Two electrons share two sites, like two marbles in a pair of bowls, except that they repel each other. Tilting the bowls, that is, changing the energy difference between the sites, moves charge across. Now reverse the problem: choose a small, brief shift of charge, and calculate the tilt that produces it.

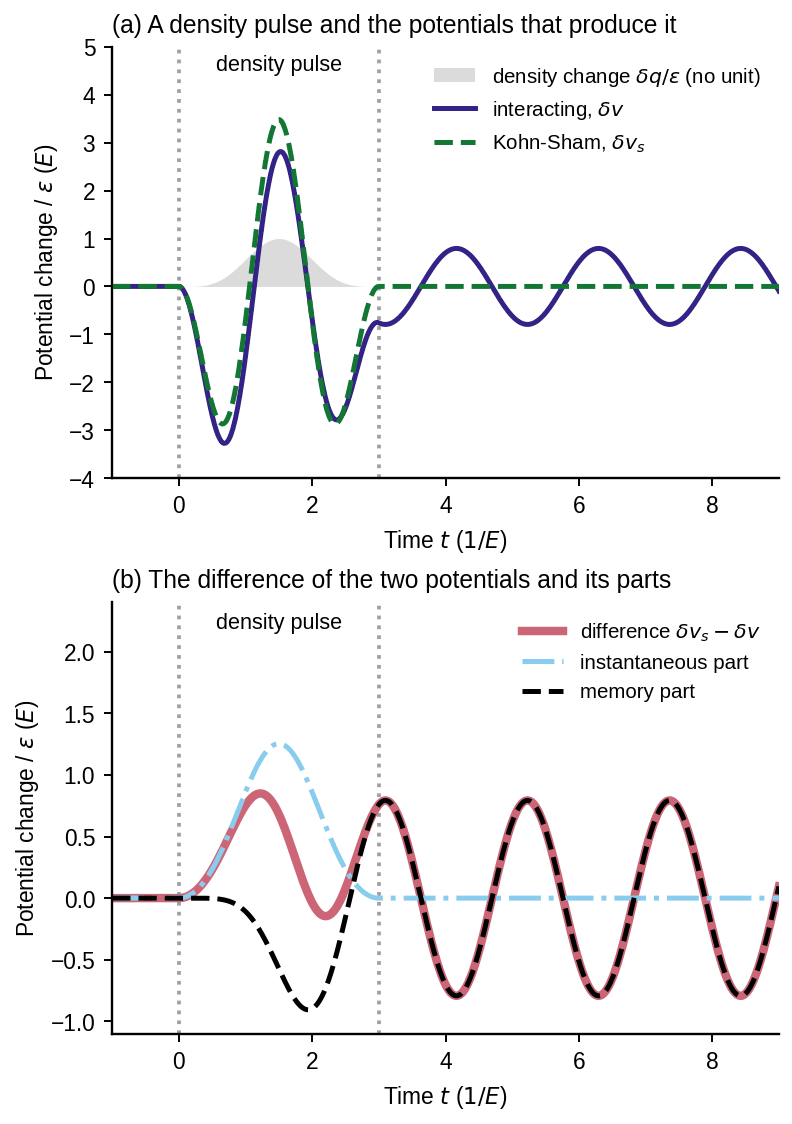

Start with the grey hump in (a). This is the chosen shift: charge moves over and comes back, and from $t=3$ on it stays put.

The green dashed curve is the tilt needed by stand-in electrons that don't repel each other but carry the same charge on each site (the Kohn-Sham electrons). When the hump ends, their tilt ends too.

The dark blue curve is for the real, repelling pair of this model. Follow it past $t=3$. The charge is still, yet the tilt must keep swinging to hold it there.

How can a swinging tilt move nothing? Take the time from the first blue crest after the pulse to the third, halve it, and divide $2\pi$ by the result. You get a frequency of about 3, in the figure's unit $E$; the exact value is 2.95. The repelling pair has two natural frequencies, 1.36 and 3.05. Driven between them, the slower motion goes against the push and the faster one goes with it. At 2.95 their charge shifts cancel. The electrons are still in motion, but the charge on each site doesn't show it. The stand-ins have only one such motion, so nothing can cancel it.

Panel (b) shows the correction that turns the real tilt into the stand-ins' tilt. The light blue part follows the charge shift of the moment, including how sharply it is curving in time. The black part depends on the shift's past. Near $t=2$ the two nearly cancel, although the charge is still displaced. After $t=3$ only one of them is left, and it carries the whole correction. A rule that knew only the present would see resting charge and prescribe no correction at all. The stand-ins need a rule with memory.